\section*{Sub-Poisson bond fluctuations in a closed hydrogen reservoir}

\textbf{Student:} A transistor under bias-temperature stress breaks hydrogen-passivated bonds at its interface, and free hydrogen repairs them. Suppose the breaking events are independent of one another. Then the number of broken bonds should be Poisson distributed, with variance equal to mean.

\textbf{Lecturer:} Independent breaking does not settle it, because the repair events depend on the number already broken. Take these premises for one device under constant stress.

\begin{enumerate}
\item At the start every bond is passivated and there is no free hydrogen. Each breaking event creates one broken bond and one free hydrogen atom.
\item The reservoir is closed. Hydrogen neither enters nor leaves, stays atomic, and reacts with broken bonds alone.
\item The supply of intact bonds is treated as inexhaustible, so pairs are created at a constant total rate $g$.
\item The reservoir is well mixed. Each free atom repassivates each broken bond with the same rate $c$.
\item The rates depend on the present state and not on the earlier history.
\end{enumerate}

Both $g$ and $c$ are inverse times, so $q=g/c$ is a pure number.

\textbf{Student:} Premise 4 needs two counts, one for bonds and one for atoms. Why should a single number describe the state?

\textbf{Lecturer:} Both counts start at zero. Creation raises both by one, and repassivation lowers both by one. They therefore stay equal, and $n$ denotes either. With $n$ atoms and $n$ bonds there are $n^2$ possible reacting pairs, so the transitions are
\begin{equation}
n\to n+1 \ \text{ at rate } g, \qquad n\to n-1 \ \text{ at rate } c\,n^2 .
\end{equation}

\subsection*{The stationary law}

\textbf{Lecturer:} Let $P(n)$ be the probability of finding $n$ broken bonds, and define the net probability current from $n$ to $n+1$:
\begin{equation}
J_n = g\,P(n) - c\,(n+1)^2 P(n+1).
\end{equation}
Probability enters state $n$ through $J_{n-1}$ and leaves through $J_n$, so
\begin{equation}
\frac{dP(0)}{dt}=-J_0, \qquad \frac{dP(n)}{dt}=J_{n-1}-J_n \quad (n\ge 1).
\end{equation}

\textbf{Student:} Stationarity makes these differences vanish. That permits a constant current through the whole chain, so you may not set each $J_n$ to zero.

\textbf{Lecturer:} The end of the chain forbids a constant current. The equation for $n=0$ gives $J_0=0$, and the others give $J_n=J_{n-1}$, so every $J_n$ vanishes. Hence
\begin{equation}
\frac{P(n+1)}{P(n)}=\frac{q}{(n+1)^2}.
\end{equation}
Multiplying these ratios from $0$ up to $n-1$ yields
\begin{equation}
P(n)=P(0)\prod_{k=1}^{n}\frac{q}{k^2}=P(0)\,\frac{q^n}{(n!)^2}.
\end{equation}
The ratio of successive terms tends to zero, so the sum over $n$ converges. It is the power series of a modified Bessel function,
\begin{equation}
\sum_{n=0}^{\infty}\frac{q^n}{(n!)^2}=I_0(2\sqrt q),
\qquad
P(n)=\frac{1}{I_0(2\sqrt q)}\,\frac{q^n}{(n!)^2}.
\end{equation}

\textbf{Student:} You have found a stationary law. Does a device that starts at $n=0$ approach it?

\textbf{Lecturer:} Yes. Creation at a constant rate gives finitely many births in a finite time, with probability one. Repairs cannot outnumber births, so the total number of jumps is finite too. Every state can be reached from every other, and the stationary law is normalisable. The convergence theorem for such continuous-time Markov chains then gives $P(n)$ as the long-time distribution from any starting state.

\subsection*{Mean and variance}

\textbf{Student:} For the mean I would skip the Bessel functions. Creation balances repair when $g=cn^2$, so the mean is $\sqrt q$.

\textbf{Lecturer:} That balance holds for the average of $n^2$, which differs from the square of the average. Use $n^2P(n)=q\,P(n-1)$, which is the ratio rule with its index shifted:
\begin{equation}
\langle n^2\rangle=\sum_{n=1}^{\infty}n^2P(n)=q\sum_{n=1}^{\infty}P(n-1)=q .
\end{equation}
For the mean $m=\langle n\rangle$, differentiate the power series term by term. Since $q\,d(q^n)/dq=n\,q^n$ and $I_0'=I_1$,
\begin{equation}
m=\frac{q}{I_0(2\sqrt q)}\frac{d}{dq}I_0(2\sqrt q)
=\sqrt q\,\frac{I_1(2\sqrt q)}{I_0(2\sqrt q)} .
\end{equation}
The factor $\sqrt q$ arises from $q\,d(2\sqrt q)/dq=\sqrt q$. The variance $V$ and the ratio $F$ of variance to mean follow:
\begin{equation}
V=q-m^2, \qquad F=\frac{V}{m}=\frac{q-m^2}{m}.
\end{equation}
The distribution is not concentrated on one value, so $V>0$ and therefore $m<\sqrt q$. Your estimate lies above the mean.

\textbf{Student:} Now the variance worries me. Repair depends on a product of two fluctuating numbers. Two sources of fluctuation should make the count noisier than Poisson.

\textbf{Lecturer:} The two numbers fluctuate together, because they are equal. An excess of bonds comes with the same excess of hydrogen, and this strengthens the repair. The inequality $F<1$ can be proved for every $q>0$. Divide $n^2P(n)=q\,P(n-1)$ by $n$ and sum over $n\ge1$:
\begin{equation}
m=q\sum_{n=1}^{\infty}\frac{P(n-1)}{n}
=q\left\langle\frac{1}{n+1}\right\rangle .
\end{equation}
The function $1/(n+1)$ is strictly convex, so Jensen's inequality gives
\begin{equation}
m>\frac{q}{m+1}
\quad\Longrightarrow\quad
q-m^2<m
\quad\Longrightarrow\quad
F<1 .
\end{equation}
The fluctuations are sub-Poisson at every positive $q$.

\subsection*{The limit of one half}

\textbf{Student:} Less than one is not one half. As $q$ grows, $V$ is a difference of two large numbers, so replacing $m$ by $\sqrt q$ would give zero.

\textbf{Lecturer:} We avoid that cancellation by rewriting $F$ before taking the limit. Put
\begin{equation}
z=2\sqrt q, \qquad r(z)=\frac{I_1(z)}{I_0(z)}, \qquad m=\frac{z}{2}\,r .
\end{equation}
In these variables
\begin{equation}
F=\frac{z}{2}\,\frac{1-r^2}{r}.
\end{equation}
The standard derivatives are $I_0'=I_1$ and $I_1'=I_0-I_1/z$. The quotient rule then gives
\begin{equation}
r'=\frac{I_1'}{I_0}-\frac{I_1I_0'}{I_0^2}=1-\frac{r}{z}-r^2 .
\end{equation}
Define $w=z\,r'$. The last equation becomes $z(1-r^2)=w+r$, and hence
\begin{equation}
F=\frac12+\frac{w}{2r}.
\end{equation}

\textbf{Student:} You have moved the difficulty into $w$. It could be negative, or it could refuse to vanish.

\textbf{Lecturer:} Then we solve for it. Differentiate $w=z(1-r^2)-r$:
\begin{equation}
w'=(1-r^2-r')-2r\,z r'=\frac{r}{z}-2r\,w .
\end{equation}
Since $(I_0^2)'=2I_0I_1=2r\,I_0^2$, multiplication by $I_0^2$ turns the left side plus the last term into a total derivative:
\begin{equation}
\frac{d}{dz}\left(w\,I_0^2\right)=\frac{I_0I_1}{z}.
\end{equation}
At $z=0$ we have $r=0$ and thus $w=0$. Integration gives
\begin{equation}
w(z)=\frac{1}{I_0(z)^2}\int_0^z\frac{I_0(s)I_1(s)}{s}\,ds .
\end{equation}
The integrand tends to $1/2$ at $s=0$, so the integral exists. It is positive for $s>0$, so $w>0$. Together with the earlier bound,
\begin{equation}
\frac12<F<1 \qquad (q>0).
\end{equation}

\textbf{Student:} So one half is a lower bound. Is it reached in the limit?

\textbf{Lecturer:} First find the limit of $r$. Insert $m=\sqrt q\,r$ into $m(m+1)>q$ and divide by $q$. This gives $r^2+r/\sqrt q>1$. Since $m<\sqrt q$ means $r<1$,
\begin{equation}
1-\frac{1}{\sqrt q}<r^2<1 ,
\end{equation}
and $r\to1$ as $q\to\infty$. Next write $zw$ as the integral divided by $I_0^2/z$. The series gives $I_0\ge 1+z^2/4$, so this denominator grows without bound, and l'H\^opital's rule applies:
\begin{equation}
\lim_{z\to\infty}zw
=\lim_{z\to\infty}\frac{I_0I_1/z}{2I_0I_1/z-I_0^2/z^2}
=\lim_{z\to\infty}\frac{1}{2-1/(zr)}=\frac12 .
\end{equation}
Hence $w/(2r)$ approaches zero as $1/(4z)=1/(8\sqrt q)$, and
\begin{equation}
F=\frac12+\frac{1}{8\sqrt q}+o\!\left(\frac{1}{\sqrt q}\right),
\qquad
\lim_{q\to\infty}\frac{V}{m}=\frac12 .
\end{equation}

\textbf{Student:} And how far below $\sqrt q$ does the mean settle?

\textbf{Lecturer:} Factor the variance as $V=(\sqrt q-m)(\sqrt q+m)$. Then
\begin{equation}
\sqrt q-m=\frac{V}{\sqrt q+m}=\frac{F\,r}{1+r}\;\longrightarrow\;\frac14 .
\end{equation}
The offset tends to a quarter of a bond, while the mean itself grows without bound.

$q$ is the only parameter on which $F$ depends, and the plot shows the exact ratio against it, together with the two-term expression $1/2+1/(8\sqrt q)$. The exact curve stays below the Poisson value 1 and falls towards $1/2$ as $q$ grows. The two-term expression lies visibly too low at small $q$ and merges with the exact curve at large $q$.

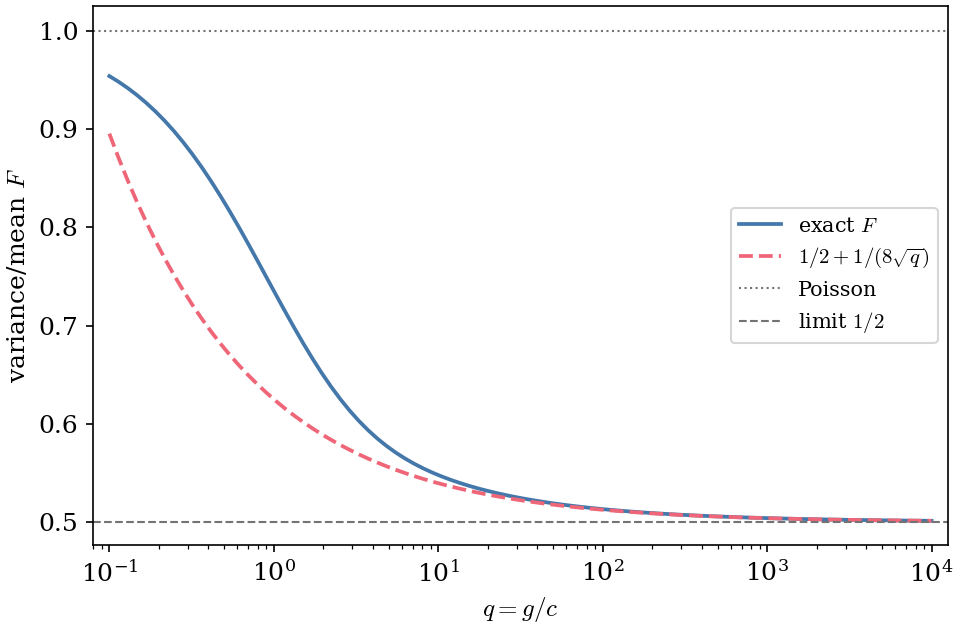

\subsection*{What closure does}

\textbf{Student:} I am still not convinced that closure is responsible. Perhaps any repair process narrows the distribution.

\textbf{Lecturer:} Change that one premise. Let an external source hold the number of free atoms at a fixed value $h>0$. The repair rate becomes $c\,h\,n$, and the same zero-current argument gives
\begin{equation}
\frac{P_{\rm o}(n+1)}{P_{\rm o}(n)}=\frac{\lambda}{n+1},
\qquad
P_{\rm o}(n)=e^{-\lambda}\frac{\lambda^n}{n!},
\qquad \lambda=\frac{g}{c\,h}.
\end{equation}
This is a Poisson law, with variance equal to mean. Repair is present, yet there is no narrowing. Choosing $h=g/(c\,m)$ makes its mean equal to that of the closed device, so the two widths can be compared directly.

\textbf{Student:} Can I see the factor of one half without Bessel functions?

\textbf{Lecturer:} Compare how sharply the logarithms of the two laws bend. From the two ratio rules,
\begin{equation}
\ln\frac{P(n+1)^2}{P(n)P(n+2)}=2\ln\frac{n+2}{n+1},
\qquad
\ln\frac{P_{\rm o}(n+1)^2}{P_{\rm o}(n)P_{\rm o}(n+2)}=\ln\frac{n+2}{n+1}.
\end{equation}
At each $n$ the closed law bends twice as strongly. For a Gaussian the variance is the inverse of this curvature, so doubling the curvature halves the variance. The integral for $w$ supplies the proof of the limit for the discrete law.

\subsection*{A planar device}

\textbf{Student:} Put in numbers for a planar device with $q=$ 10000.

\textbf{Lecturer:} We treat it as a model device obeying the five premises, with $n$ counted over its whole interface. The rate balance without fluctuations gives $\sqrt q=$ 100 broken bonds. The Bessel formula gives the mean, and $V=q-m^2$ gives the variance:
\begin{center}
\begin{tabular}{lcc}
Quantity & Closed reservoir & Fixed free hydrogen, same mean \\
\hline
Mean & 99.750 & 99.750 \\
Variance & 50.00 & 99.75 \\
Standard deviation & 7.07 & 9.99 \\
Variance/mean & 0.50126 & 1
\end{tabular}
\end{center}
The two-term expression $1/2+1/(8\sqrt q)$ gives 0.50125 for the last entry of the closed device. Its standard deviation is 0.708 times that of the Poisson law with the same mean.